SOLUTION KEY
Optimum phosphine pressure for indium phosphide growth under competitive adsorption

QUESTION (25 marks)

InP grows on an InP(001) surface from trimethylindium (partial pressure p_M) and phosphine (partial pressure p_V). Both precursors compete for the same surface sites. The temperature and p_M are held fixed, and p_V is varied.

(a) Derive the coverages and the growth rate R from the premises below.
(b) Find the phosphine pressure that maximises R, prove that the maximum is global, and give its value.
(c) Obtain the same result from the coverages alone.
(d) Determine how the optimum responds to the trimethylindium pressure.
(e) Find the rate away from the optimum and the pressure window in which it is at least half the maximum.
(f) Evaluate the results for the model data stated in part (f).

PREMISES AND CONVENTIONS

P1. The surface has one kind of site. A site is empty, or holds one indium-carrying species M from trimethylindium, or holds one phosphorus-carrying species V from phosphine. The fractions of sites in these states are θ_0, θ_M and θ_V.

P2. Each precursor molecule adsorbs on one empty site. The adsorption rates per site are α_M p_M θ_0 and α_V p_V θ_0. The desorption rates per site are δ_M θ_M and δ_V θ_V. The four coefficients are positive and do not depend on coverage.

P3. An M and a V on neighbouring sites react irreversibly to one InP unit. The unit joins the crystal, and two empty sites of the same kind remain. By-products and carrier gas occupy no sites.

P4. The occupations of neighbouring sites are statistically independent.

P5. Growth is steady, and the surface reaction is slow compared with desorption. The coverages are taken in the limit k/δ_M → 0 and k/δ_V → 0, where k is the reaction coefficient defined in part (a).

P6. The pressures p_M and p_V are those at the surface. They are controlled independently of each other and of the growth rate.

The rate R counts InP units formed per site and per unit time. The dimensionless pressures are

a = K_M p_M, with K_M = α_M/δ_M,
b = K_V p_V, with K_V = α_V/δ_V.

Throughout, a > 0 and b ≥ 0. An asterisk marks a value at the optimum.

SOLUTION

(a) Coverages and growth rate (5 marks)

Let a site have z neighbours, and let κ be the reaction rate of one neighbouring M–V pair. By P4, the probability that a given site holds M and a given neighbour holds V is θ_M θ_V. Summing over the z neighbours gives the rate per site

R = k θ_M θ_V, with k = zκ.   (1)

Each reaction removes one M and one V. The steady balance of M is therefore

α_M p_M θ_0 = δ_M θ_M + k θ_M θ_V.

Division by δ_M and solution for θ_M give

θ_M = a θ_0 / (1 + k θ_V/δ_M).

Since θ_V lies between 0 and 1, the denominator lies between 1 and 1 + k/δ_M. It tends to 1 in the limit of P5. The balance of V has the same form with M and V exchanged. Hence

θ_M = a θ_0,   θ_V = b θ_0.   (2)

Every site is in one of the three states, so θ_0 + θ_M + θ_V = 1. Inserting (2) gives θ_0 (1 + a + b) = 1, and therefore

θ_0 = 1/(1 + a + b),
θ_M = a/(1 + a + b),
θ_V = b/(1 + a + b).   (3)

Equations (1) and (3) give the growth rate

R = k a b/(1 + a + b)².   (4)

One factor 1 + a + b in the denominator comes from each of the two coverages. Phosphine thus enters the numerator once, as a reactant, and the denominator squared, as a blocker of sites.

(b) The maximum over phosphine pressure (5 marks)

At fixed temperature k, K_M and K_V are constants. At fixed p_M, a is constant too. Because b = K_V p_V with K_V > 0, maximising over p_V is the same as maximising over b.

The quotient rule applied to (4) gives

∂R/∂b = k a [(1 + a + b)² − 2b(1 + a + b)]/(1 + a + b)⁴.

Cancelling one factor 1 + a + b leaves

∂R/∂b = k a (1 + a + b − 2b)/(1 + a + b)³
      = k a (1 + a − b)/(1 + a + b)³.   (5)

The denominator and k a are positive, so the sign of the derivative is the sign of 1 + a − b. The rate rises for b < 1 + a and falls for b > 1 + a. The single stationary point is therefore the global maximum on b ≥ 0:

b* = 1 + a.   (6)

At this point 1 + a + b* = 2(1 + a). Substitution in (4) gives

R* = k a (1 + a)/[4(1 + a)²] = k a/[4(1 + a)].   (7)

In terms of the pressures,

p_V* = (1 + K_M p_M)/K_V,
R* = k K_M p_M/[4(1 + K_M p_M)].   (8)

The maximum can also be shown without a derivative. The identity

(1 + a + b)² − (1 + a − b)² = 4(1 + a)b

turns (4) into

R = R* {1 − [(1 + a − b)/(1 + a + b)]²}.   (9)

The squared term is non-negative and vanishes at b = 1 + a alone. Thus R ≤ R*, with equality at the optimum and nowhere else.

(c) The same result from the coverages (3 marks)

Sites not held by V are either empty or held by M. With θ_M = a θ_0 this reads

1 − θ_V = θ_0 + θ_M = (1 + a) θ_0.

Hence θ_0 = (1 − θ_V)/(1 + a), and

θ_M = [a/(1 + a)] (1 − θ_V).

At fixed a, the indium species therefore holds a fixed share a/(1 + a) of the sites that phosphorus leaves free. Equation (1) becomes

R = [k a/(1 + a)] θ_V (1 − θ_V).   (10)

The product θ_V (1 − θ_V) equals 1/4 − (θ_V − 1/2)². Its largest value is 1/4, reached at θ_V = 1/2. From (3), θ_V = 1/2 means 2b = 1 + a + b, so b = 1 + a. The maximum of (10) is k a/[4(1 + a)], in agreement with (6) and (7).

The coverages at the optimum are

θ_V* = 1/2,   θ_M* = a/[2(1 + a)],   θ_0* = 1/[2(1 + a)].

The phosphorus species covers half of the sites at the optimum, whatever the trimethylindium pressure. The other half is shared between indium species and empty sites in the ratio a : 1.

(d) Response to the trimethylindium pressure (4 marks)

By (8), p_V* increases linearly with p_M, with slope K_M/K_V and intercept 1/K_V. The optimum ratio of phosphine to trimethylindium pressure is

p_V*/p_M = K_M/K_V + 1/(K_V p_M).   (11)

This ratio decreases as p_M increases and tends to K_M/K_V. A constant pressure ratio therefore does not keep the surface at its optimum when p_M is changed.

The maximum rate obeys

dR*/da = k/[4(1 + a)²] > 0,
k/4 − R* = k/[4(1 + a)] > 0.

It rises with p_M towards k/4 without reaching it at any finite pressure. Since R ≤ R* < k/4 for every pair of finite pressures, no finite pair maximises R over both pressures together.

The local reaction orders are the logarithmic derivatives of (4):

n_V = ∂ ln R/∂ ln p_V = 1 − 2b/(1 + a + b) = (1 + a − b)/(1 + a + b),
n_M = ∂ ln R/∂ ln p_M = 1 − 2a/(1 + a + b) = (1 + b − a)/(1 + a + b).

In each derivative the other pressure is held fixed. At b = 1 + a they become

n_V* = 0,   n_M* = 1/(1 + a).   (12)

At the optimum, a small relative change of phosphine pressure leaves the rate unchanged to first order. A small increase of trimethylindium pressure raises it.

(e) Rate away from the optimum (3 marks)

Let x = p_V/p_V* = b/(1 + a). Then b = (1 + a)x and 1 + a + b = (1 + a)(1 + x). Dividing (4) by (7) gives

R/R* = 4x/(1 + x)².   (13)

Replacing x by 1/x leaves the right-hand side unchanged. Two phosphine pressures whose product is (p_V*)² therefore give equal growth rates. Their surfaces differ: θ_V = x/(1 + x), so exchanging x and 1/x exchanges θ_V and 1 − θ_V.

The rate is half its maximum when 8x = (1 + x)², that is, when

x² − 6x + 1 = 0,   x = 3 ± 2√2.

Between these roots x² − 6x + 1 is negative, so 8x > (1 + x)² and R > R*/2. The window in which the rate is at least half the maximum is

(3 − 2√2) p_V* ≤ p_V ≤ (3 + 2√2) p_V*.   (14)

(f) Numerical illustration (5 marks)

The trimethylindium pressure at the InP(001) surface is p_M = 2 Pa. The phosphine pressure is initially p_V = 600 Pa. The model parameters at the fixed growth temperature are assumed to be K_M = 0.25 Pa⁻¹, K_V = 0.01 Pa⁻¹ and k = 8 s⁻¹. The pressures and rates below are results of this model.

Step 1: dimensionless trimethylindium pressure.
a = K_M p_M = 0.500.

Step 2: optimum phosphine pressure, from (6) and (8).
b* = 1 + a = 1.50
p_V* = b*/K_V = 150 Pa
p_V*/p_M = 75

Step 3: coverages at the optimum.
θ_V* = 0.500
θ_M* = 0.167
θ_0* = 0.333

Step 4: maximum rate, from (7).
R* = k a/[4(1 + a)] = 0.667 InP units per site per second.

Step 5: comparison with the initial phosphine pressure.
b = K_V p_V = 6
R = k a b/(1 + a + b)² = 0.427 InP units per site per second
R/R* = 0.640
n_V = −0.600

The initial pressure lies above the optimum, and the negative order n_V shows that added phosphine would lower the rate. Reducing the phosphine pressure from 600 Pa to 150 Pa, with p_M unchanged, multiplies the growth rate by 1.56.

Step 6: partner pressure and half-rate window, from (13) and (14).
The other phosphine pressure that gives the initial rate is (p_V*)²/p_V = 37.5 Pa. The rate is at least half its maximum from 25.7 Pa to 874 Pa.

Phosphine pressure p_V is varied on a logarithmic scale in the figure, which shows the growth rate R from (4) at fixed p_M = 2 Pa, with K_M = 0.25 Pa⁻¹, K_V = 0.01 Pa⁻¹ and k = 8 s⁻¹. The curve is symmetric about the optimum at 150 Pa and crosses the line R*/2 at the two ends of the half-rate window. The initial pressure lies inside this window, on the falling side of the maximum.

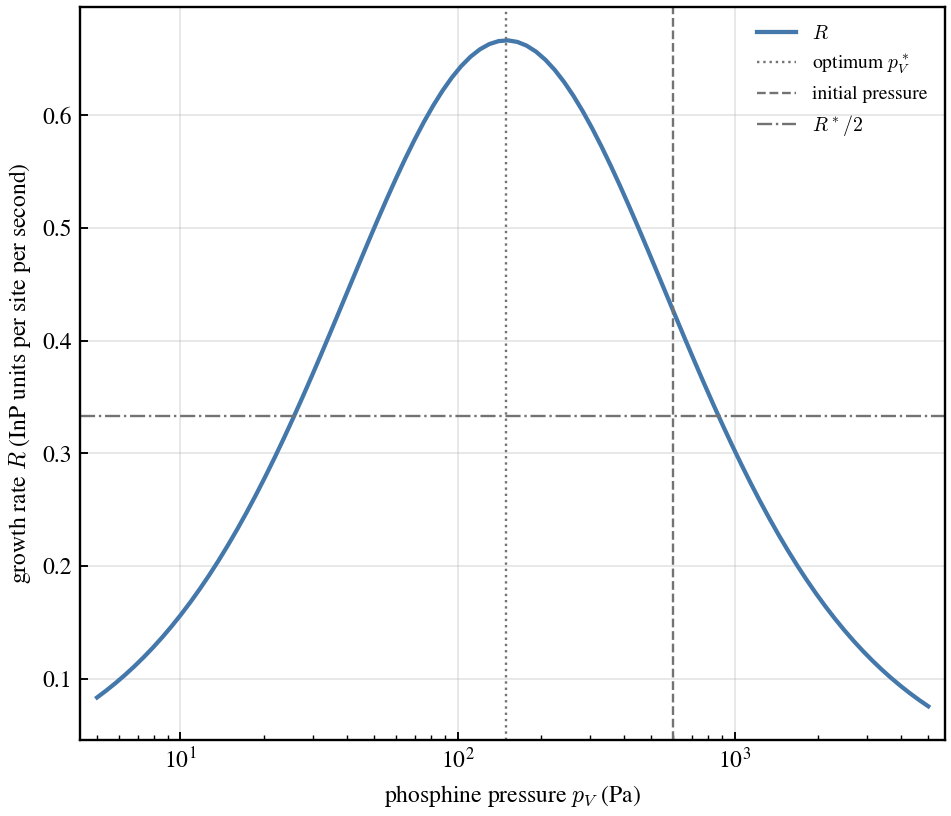

FINAL ANSWER

Under premises P1 to P6, the growth rate at fixed trimethylindium pressure is greatest at K_V p_V = 1 + K_M p_M, where R* = k K_M p_M/[4(1 + K_M p_M)]. For the model data, the optimum phosphine pressure is 150 Pa and the maximum rate is 0.667 InP units per site per second.